Dear colleague,

The amplitude for two electrons to exchange one photon is the same in the Feynman gauge and in the Coulomb gauge, provided that the four orbitals belong to one local potential and that the exchange conserves the sum of the orbital energies. I shall prove this for you, show that the leading retardation of the charge--charge interaction has the same matrix element as the gauge term of the Breit operator, and then evaluate both gauges for an electron of 50 keV striking an electron at rest.

\paragraph{Conventions and premises.}
I use Hartree atomic units, $\hbar=m_e=e=4\pi\epsilon_0=1$, so that $c^2$ is the rest energy of the electron, and I write the field equations in Gaussian form. The Dirac matrices are in the standard representation: $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ in its two off-diagonal blocks, and $\beta=\mathrm{diag}(1,1,-1,-1)$.

My first premise is that all four orbitals are eigenfunctions of one Dirac Hamiltonian,
\begin{equation}
h=-ic\,\boldsymbol\alpha\cdot\nabla+\beta c^2+V(\mathbf x),\qquad h\phi_n=\varepsilon_n\phi_n .
\label{eq:dirac}
\end{equation}
The potential is real, static and local, which means that it multiplies an orbital by its value at the point $\mathbf x$. The energies include the rest energy.

Electron 1 passes from orbital $a$ to $a'$, and electron 2 from $b$ to $b'$. The energy lost by the first and the energy gained by the second are
\begin{equation}
\omega_1=\varepsilon_a-\varepsilon_{a'},\qquad \omega_2=\varepsilon_{b'}-\varepsilon_b .
\end{equation}
My second premise is energy conservation,
\begin{equation}
\varepsilon_a+\varepsilon_b=\varepsilon_{a'}+\varepsilon_{b'},\qquad\text{that is,}\qquad \omega_1=\omega_2\equiv\omega .
\label{eq:shell}
\end{equation}
I keep $\omega_1$ and $\omega_2$ distinct until this premise is needed, so that you can see where it enters.

My third premise is that the orbitals are bound, fall off exponentially, and are regular enough for the integrals below to converge and for surface terms to vanish. Plane waves, which do not meet this condition, receive a separate proof further on.

My fourth premise is that the interaction is taken to lowest order, with one photon exchanged. The amplitude is then the coupling of the transition charge and current of electron 2 to the potentials produced by those of electron 1. The transition densities are
\begin{equation}
\rho_1=\phi_{a'}^\dagger\phi_a,\quad \mathbf j_1=c\,\phi_{a'}^\dagger\boldsymbol\alpha\phi_a,\qquad
\rho_2=\phi_{b'}^\dagger\phi_b,\quad \mathbf j_2=c\,\phi_{b'}^\dagger\boldsymbol\alpha\phi_b .
\end{equation}
For a two-electron operator $g$ I abbreviate
\begin{equation}
\langle g\rangle=\iint\phi_{a'}^\dagger(\mathbf x_1)\,\phi_{b'}^\dagger(\mathbf x_2)\,g\,\phi_a(\mathbf x_1)\,\phi_b(\mathbf x_2)\,d^3x_1\,d^3x_2 ,
\end{equation}
and I write $\mathbf r=\mathbf x_1-\mathbf x_2$, $r=|\mathbf r|$ and $\mathbf n=\mathbf r/r$. The matrices $\boldsymbol\alpha_1$ and $\boldsymbol\alpha_2$ act on different electrons and commute with each other.

\paragraph{The interaction in the two gauges.}
A source of frequency $\omega$ produces fields of wave number $k=|\omega|/c$; for now I treat $k$ as a positive parameter. The Feynman-gauge propagator is the Green function of the wave equations in the Lorenz gauge,
\begin{equation}
(\nabla^2+k^2)\Phi=-4\pi\rho_1,\qquad(\nabla^2+k^2)\mathbf A=-\frac{4\pi}{c}\,\mathbf j_1 .
\end{equation}
In the Coulomb gauge the scalar potential is instantaneous, and the vector potential is driven by the transverse part of the current:
\begin{equation}
\nabla^2\Phi=-4\pi\rho_1,\qquad(\nabla^2+k^2)\mathbf A=-\frac{4\pi}{c}\,\mathbf j_1^{\,T} .
\end{equation}
In either gauge the amplitude is $\int(\rho_2\Phi-\mathbf j_2\cdot\mathbf A/c)\,d^3x$. I have dropped the sign of the electron charge from both source and coupling, because the two signs multiply to $+1$.

With the Fourier convention $g(\mathbf r)=(2\pi)^{-3}\int\tilde g(\mathbf q)\,e^{i\mathbf q\cdot\mathbf r}\,d^3q$, the Laplacian becomes $-q^2$ and the transverse projector becomes $\delta_{il}-q_iq_l/q^2$. Solving the field equations and inserting the potentials gives the amplitudes $\langle g_F\rangle$ and $\langle g_C\rangle$, with the kernels
\begin{equation}
\tilde g_F=\frac{4\pi\,(1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2)}{q^2-k^2-i0},
\label{eq:Fq}
\end{equation}
\begin{equation}
\tilde g_C=\frac{4\pi}{q^2}-\frac{4\pi}{q^2-k^2-i0}\left[\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2-\frac{(\boldsymbol\alpha_1\cdot\mathbf q)(\boldsymbol\alpha_2\cdot\mathbf q)}{q^2}\right].
\label{eq:Cq}
\end{equation}
The term $-i0$ is Feynman's prescription, which makes the wave travel outward from the electron that loses energy.

To return to position space, recall that $4\pi/(q^2-k^2-i0)$ is the transform of the outgoing wave $e^{ikr}/r$, and $4\pi/q^2$ that of $1/r$. The last term of \eqref{eq:Cq} separates into these two by partial fractions,
\begin{equation}
\frac{4\pi}{q^2(q^2-k^2-i0)}=\frac1{k^2}\left[\frac{4\pi}{q^2-k^2-i0}-\frac{4\pi}{q^2}\right],
\end{equation}
so this factor is the transform of
\begin{equation}
f(r)=\frac{e^{ikr}-1}{k^2r}.
\end{equation}
Acting on $e^{i\mathbf q\cdot\mathbf r}$, the gradient $\nabla_1$ gives $i\mathbf q$ and $\nabla_2$ gives $-i\mathbf q$. The product $(\boldsymbol\alpha_1\cdot\mathbf q)(\boldsymbol\alpha_2\cdot\mathbf q)$ therefore corresponds to
\begin{equation}
D=(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2),
\end{equation}
where the derivatives act on the function written directly after $D$ and not on the orbitals. The two interactions are thus
\begin{equation}
g_F=(1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2)\frac{e^{ikr}}{r},\qquad
g_C=\frac1r-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2\,\frac{e^{ikr}}{r}+Df .
\label{eq:kernels}
\end{equation}
Near $r=0$ we have $f=i/k-r/2+O(r^2)$. Its gradient is bounded and its second derivatives grow no faster than $1/r$, so $Df$ is integrable and contains no delta function.

When you subtract the two interactions, the terms in $\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2$ cancel. The remaining scalar part is $(e^{ikr}-1)/r=k^2f$, and hence
\begin{equation}
g_F-g_C=k^2f-Df .
\label{eq:difference}
\end{equation}
The first term is a multiple of the unit matrix and the second contains Dirac matrices, so the two operators differ. What I have to show is that the two terms have equal matrix elements.

\paragraph{Current conservation.}
Write out \eqref{eq:dirac} for $\phi_a$, and its adjoint for $\phi_{a'}$:
\begin{equation}
\begin{aligned}
-ic\,\boldsymbol\alpha\cdot\nabla\phi_a+(\beta c^2+V)\phi_a&=\varepsilon_a\phi_a,\\
ic\,(\nabla\phi_{a'}^\dagger)\cdot\boldsymbol\alpha+\phi_{a'}^\dagger(\beta c^2+V)&=\varepsilon_{a'}\phi_{a'}^\dagger .
\end{aligned}
\end{equation}
Multiply the first line by $\phi_{a'}^\dagger$ from the left and the second by $\phi_a$ from the right, and subtract. The mass terms cancel. The potential terms cancel too, because both orbitals are multiplied by the same $V(\mathbf x)$ at the same point. The derivative terms combine into a divergence and leave $-i\nabla\cdot\mathbf j_1=\omega_1\rho_1$. The same steps apply to electron 2, whose energy loss is $-\omega_2$, so that
\begin{equation}
\nabla\cdot\mathbf j_1=i\omega_1\rho_1,\qquad\nabla\cdot\mathbf j_2=-i\omega_2\rho_2 .
\label{eq:continuity}
\end{equation}

Now let $F(r)$ be any function that grows at most as a power of $r$ and has second derivatives no more singular than $1/r$. Express $\langle DF\rangle$ through the currents, summing over repeated Cartesian indices, and integrate by parts once in $\mathbf x_1$ and once in $\mathbf x_2$. The two minus signs cancel, and the surface terms vanish by the third premise:
\begin{equation}
\begin{aligned}
\langle DF\rangle&=\frac1{c^2}\iint j_{1i}(\mathbf x_1)\,j_{2l}(\mathbf x_2)\,\frac{\partial^2F}{\partial x_{1i}\,\partial x_{2l}}\,d^3x_1\,d^3x_2\\
&=\frac1{c^2}\iint(\nabla_1\cdot\mathbf j_1)(\nabla_2\cdot\mathbf j_2)\,F\,d^3x_1\,d^3x_2 .
\end{aligned}
\end{equation}
Inserting \eqref{eq:continuity}, with $(i\omega_1)(-i\omega_2)=\omega_1\omega_2$, gives the identity on which the rest depends:
\begin{equation}
\langle DF\rangle=\frac{\omega_1\omega_2}{c^2}\,\langle F\rangle .
\label{eq:lemma}
\end{equation}

\paragraph{The equivalence.}
Apply \eqref{eq:lemma} to \eqref{eq:difference} with $F=f$:
\begin{equation}
\langle g_F\rangle-\langle g_C\rangle=\left(k^2-\frac{\omega_1\omega_2}{c^2}\right)\langle f\rangle .
\label{eq:offshell}
\end{equation}
Here energy conservation enters. With \eqref{eq:shell} and $k=|\omega|/c$ the bracket vanishes, and
\begin{equation}
\langle g_F\rangle=\langle g_C\rangle .
\label{eq:theorem}
\end{equation}
I have made no expansion in $1/c$ or in the strength of $V$. Since \eqref{eq:lemma} holds for the real and imaginary parts of $f$ separately, the cosine and sine parts of the kernels obey the equality separately. For the cosine part of $g_F$, the M{\o}ller form $g_M$, it reads
\begin{equation}
\begin{aligned}
\langle g_M\rangle&\equiv\left\langle(1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2)\frac{\cos kr}{r}\right\rangle\\
&=\left\langle\frac1r-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2\,\frac{\cos kr}{r}+D\,\frac{\cos kr-1}{k^2r}\right\rangle .
\end{aligned}
\label{eq:moller}
\end{equation}
The exchange element, in which $a$ passes to $b'$ and $b$ to $a'$, satisfies the same condition \eqref{eq:shell}. The proof applies to it with its own wave number, $|\varepsilon_a-\varepsilon_{b'}|/c$. The antisymmetrised amplitude, direct minus exchange, is therefore the same in both gauges as well.

You can read off what each of the first two premises contributes. If energy is not conserved and you choose $k=|\omega_1|/c$, equation \eqref{eq:offshell} leaves the difference $\omega_1(\omega_1-\omega_2)\langle f\rangle/c^2$. If you add a Hermitian integral operator $U$ to $h$, the subtraction that led to \eqref{eq:continuity} gives instead
\begin{equation}
\nabla\cdot\mathbf j_1=i\omega_1\rho_1-i\left[\phi_{a'}^\dagger\,(U\phi_a)-(U\phi_{a'})^\dagger\phi_a\right].
\end{equation}
The bracket vanishes at every point for a local $U$; for a nonlocal one it passes through the integration by parts as an additional term in \eqref{eq:lemma}.

\paragraph{Retardation and the Breit gauge term.}
The charge--charge part of the M{\o}ller form has the expansion
\begin{equation}
\frac{\cos kr}{r}=\frac1r-\frac{k^2r}{2}+\frac{k^4r^3}{24}-\dots
\end{equation}
Its leading retardation term, $-k^2r/2$, depends on the orbital energies through $k$. To remove that dependence, let $h_1$ and $h_2$ be the Hamiltonian \eqref{eq:dirac} for each electron. Since they are Hermitian, they can act on the orbitals on either side, so that $\langle[h_1,X]\rangle=-\omega_1\langle X\rangle$ and $\langle[h_2,X]\rangle=\omega_2\langle X\rangle$. Using both relations and \eqref{eq:shell}, we obtain
\begin{equation}
\left\langle-\frac{k^2r}{2}\right\rangle=\frac1{2c^2}\,\bigl\langle[h_1,[h_2,r]]\bigr\rangle .
\label{eq:retardation}
\end{equation}

The double commutator can also be evaluated directly. The mass term and the local potential commute with $r$, so $[h_2,r]=-ic\,\boldsymbol\alpha_2\cdot\nabla_2r$. This contains no Dirac matrix of electron 1, and the second commutator follows in the same way: $[h_1,[h_2,r]]=-c^2Dr$. On a function of $\mathbf r$ we have $\nabla_2=-\nabla_1$, and $\partial^2r/\partial r_i\partial r_l=(\delta_{il}-n_in_l)/r$. Therefore
\begin{equation}
\frac1{2c^2}[h_1,[h_2,r]]=-\frac12Dr=\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2-(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)}{2r}.
\label{eq:gauge}
\end{equation}
This operator is the Breit gauge term. By \eqref{eq:retardation} it has the same matrix element as the leading term of the scalar retardation, $-k^2r/2$, whenever the premises hold.

Now take $k\to0$ in \eqref{eq:kernels}. The Feynman kernel becomes the Coulomb--Gaunt interaction,
\begin{equation}
g_G=\frac{1-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2}{r}.
\end{equation}
In the Coulomb kernel the constant $i/k$ in $f$ is removed by the derivatives, and $Df$ tends to $-Dr/2$. The limit is $g_G$ plus the gauge term, which is the Coulomb--Breit interaction,
\begin{equation}
g_B=\frac1r-\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2+(\boldsymbol\alpha_1\cdot\mathbf n)(\boldsymbol\alpha_2\cdot\mathbf n)}{2r}.
\end{equation}
Equations \eqref{eq:retardation} and \eqref{eq:gauge} give
\begin{equation}
\langle g_B\rangle-\langle g_G\rangle=-\frac{\omega^2}{2c^2}\,\langle r\rangle .
\label{eq:BG}
\end{equation}
For $\omega=0$ the two agree, which extends \eqref{eq:theorem} to $k=0$. For $\omega\neq0$, subtracting $\langle g_B\rangle$ from \eqref{eq:moller} with the help of \eqref{eq:BG} leaves
\begin{equation}
\langle g_M\rangle-\langle g_B\rangle=\left\langle\frac{\cos kr-1+k^2r^2/2}{r}\right\rangle-\left\langle\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2\,\frac{\cos kr-1}{r}\right\rangle .
\end{equation}
Taylor's theorem bounds the first numerator by $k^4r^4/24$ and the second by $k^2r^2/2$ in magnitude. Each $\boldsymbol\alpha$ contributes a current divided by $c$, so
\begin{equation}
|\langle g_M\rangle-\langle g_B\rangle|\le\frac1{c^4}\iint\left(\frac{\omega^4r^3}{24}|\rho_1||\rho_2|+\frac{\omega^2r}{2}|\mathbf j_1||\mathbf j_2|\right)d^3x_1\,d^3x_2 .
\end{equation}
At fixed $\omega$, densities and currents, the Coulomb--Breit element thus reproduces the M{\o}ller element up to terms of order $c^{-4}$, whereas the Coulomb--Gaunt element omits the term \eqref{eq:BG} of order $c^{-2}$.

\paragraph{Free electrons.}
For $V=0$ take $\phi_n=\Omega^{-1/2}u_n\,e^{i\mathbf p_n\cdot\mathbf x}$, with $u_n^\dagger u_n=1$, in a large volume $\Omega$. The space integrals enforce momentum conservation and select the momentum transfer $\mathbf q=\mathbf p_a-\mathbf p_{a'}=\mathbf p_{b'}-\mathbf p_b$. Since the kernels are even in $\mathbf q$, the matrix element is
\begin{equation}
M=\frac1\Omega\,(u_{a'}\otimes u_{b'})^\dagger\,\tilde g(\mathbf q)\,(u_a\otimes u_b).
\end{equation}
Define $s_1=u_{a'}^\dagger u_a$ and $\mathbf v_1=u_{a'}^\dagger\boldsymbol\alpha u_a$, and likewise $s_2$ and $\mathbf v_2$ with $b$ and $b'$. The spinors are eigenvectors of $c\,\boldsymbol\alpha\cdot\mathbf p+\beta c^2$. For each electron the initial and final matrices differ by $c\,\boldsymbol\alpha\cdot\mathbf q$, up to sign, and taking this difference between the two spinors gives current conservation in the form
\begin{equation}
c\,\mathbf q\cdot\mathbf v_1=\omega s_1,\qquad c\,\mathbf q\cdot\mathbf v_2=\omega s_2 .
\label{eq:freecurrent}
\end{equation}
For $s_1s_2\neq0$ and $q>k$, introduce the instantaneous Coulomb element $M_0=4\pi s_1s_2/(\Omega q^2)$ and three ratios, with no complex conjugation in the scalar products:
\begin{equation}
\eta=\frac{k^2}{q^2},\qquad\mu=\frac{\mathbf v_1\cdot\mathbf v_2}{s_1s_2},\qquad\lambda=\frac{(\mathbf q\cdot\mathbf v_1)(\mathbf q\cdot\mathbf v_2)}{q^2s_1s_2}.
\label{eq:ratios}
\end{equation}
The sine part of the kernels has its transform on the sphere $q=k$ and does not contribute, so the Feynman and M{\o}ller elements coincide. Equations \eqref{eq:Fq} and \eqref{eq:Cq}, and their limits at $k=0$, give
\begin{equation}
\begin{aligned}
\frac{M_F}{M_0}&=\frac{1-\mu}{1-\eta},&\qquad\frac{M_C}{M_0}&=1-\frac{\mu-\lambda}{1-\eta},\\
\frac{M_G}{M_0}&=1-\mu,&\frac{M_B}{M_0}&=1-\mu+\lambda .
\end{aligned}
\label{eq:amplitudes}
\end{equation}
Hence $M_F-M_C=M_0(\eta-\lambda)/(1-\eta)$. But \eqref{eq:freecurrent} says that $\lambda=\eta$, which proves the equivalence for plane waves. The same equality is the plane-wave form of \eqref{eq:retardation}: $\eta$ is the leading retardation term of $1/(1-\eta)$, and $\lambda$ is the gauge term. With $\lambda=\eta$, the relative errors of the two static interactions are
\begin{equation}
\frac{M_F-M_G}{M_F}=\eta,\qquad\frac{M_F-M_B}{M_F}=\frac{\eta\,(\eta-\mu)}{1-\mu}.
\label{eq:errors}
\end{equation}

\paragraph{Scattering at 50 keV.}
Suppose that your beam electron $a$ moves along $x$ with kinetic energy $T=50$ keV and gives the energy $\omega=W=10$ keV to an electron $b$ at rest. The rest energy is $c^2=511.0$ keV. The target recoils with momentum $\mathbf q$, so the energy--momentum relation gives
\begin{equation}
c^2p_a^2=T(T+2c^2),\qquad c^2q^2=W(W+2c^2),\qquad\eta=\frac{W}{W+2c^2}.
\end{equation}
In particular $\eta<1$, so $q>k$ as required. Squaring $\varepsilon_{a'}=\varepsilon_a-W$ with $\mathbf p_{a'}=\mathbf p_a-\mathbf q$ yields $c^2\,\mathbf p_a\cdot\mathbf q=W(T+2c^2)$, which fixes the angle $\theta$ between recoil and beam:
\begin{equation}
\cos^2\theta=\frac{W(T+2c^2)}{T(W+2c^2)}.
\end{equation}
The values are $cp_a=231.5$ keV, $cq=101.6$ keV and $\theta=62.9^\circ$.

Let the recoil lie in the $xy$ plane with $q_y>0$, and let all four spins point along $+z$ in their rest frames. The spinors are then
\begin{equation}
u=N\,(1,0,0,w)^{\mathsf T},\qquad w=\frac{c\,(p_x+ip_y)}{\varepsilon+c^2},\qquad N=(1+|w|^2)^{-1/2}.
\end{equation}
For a transition from $w$ to $w'$, multiplying out the Dirac matrices gives
\begin{equation}
s=NN'(1+w'^*w),\qquad\mathbf v=NN'\bigl(w+w'^*,\,-i(w-w'^*),\,0\bigr).
\end{equation}
The target has $w_b=0$, so $\mu=2w_aw_{b'}^*/(1+w_{a'}^*w_a)$. The kinematics give $\eta=0.009690$. The spinors, inserted in \eqref{eq:ratios} without use of current conservation, give $\lambda=0.009690$. The parts of the direct element \eqref{eq:amplitudes}, in units of $M_0$, are:

\begin{center}
\begin{tabular}{llrr}
\hline
Contribution & Formula & Real part & Imaginary part\\
\hline
Feynman, charge & $1/(1-\eta)$ & $1.009785$ & $0$\\
Feynman, current & $-\mu/(1-\eta)$ & $-0.018201$ & $0.037151$\\
Feynman, sum & $M_F/M_0$ & $0.991584$ & $0.037151$\\
\hline
Coulomb, instantaneous & $1$ & $1$ & $0$\\
Coulomb, transverse & $-(\mu-\lambda)/(1-\eta)$ & $-0.008416$ & $0.037151$\\
Coulomb, sum & $M_C/M_0$ & $0.991584$ & $0.037151$\\
\hline
Coulomb--Gaunt & $1-\mu$ & $0.981976$ & $0.036791$\\
Coulomb--Breit & $1-\mu+\lambda$ & $0.991665$ & $0.036791$\\
\hline
\end{tabular}
\end{center}

The two gauges divide the amplitude differently and reach the same sum. The amount $\eta/(1-\eta)=0.009785$, which the Feynman gauge assigns to retardation of the charge interaction, appears in the Coulomb gauge within the transverse part. By \eqref{eq:errors}, the relative error of this direct element has the magnitude 0.97\,\% with the Coulomb--Gaunt interaction and 0.037\,\% with the Coulomb--Breit interaction.

The magnitude of the relative error \eqref{eq:errors} of each static interaction is plotted against the energy transfer $W$, for the same spins and with $T=50$ keV held fixed. You can see that the Coulomb--Gaunt error, which equals $\eta$, grows almost in proportion to $W$. The Coulomb--Breit error lies below it throughout by the factor $|\eta-\mu|/|1-\mu|$, which is 0.038 in the tabulated case and falls further toward small transfers.

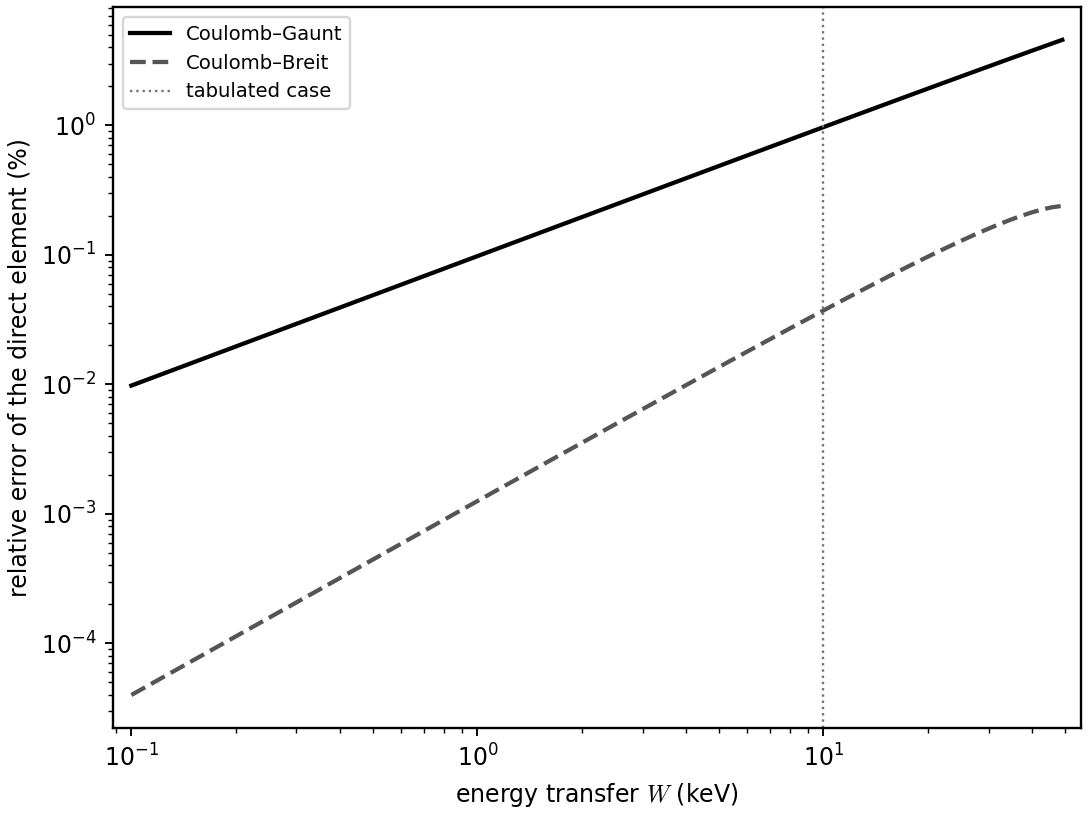

For the exchange element, interchange $a'$ and $b'$, which replaces $W$ by $T-W=40$ keV and $\mathbf q$ by $\mathbf p_{a'}$. The same formulas then give $\eta=0.037665$ and $\lambda=0.037665$. By the golden rule, your scattering rate for these momenta and spins is proportional to $|M_{\rm direct}-M_{\rm exchange}|^2$. In units of $|M_0|^2$ of the direct element, this quantity is 0.587579 in the Feynman gauge and 0.587579 in the Coulomb gauge.

With best regards.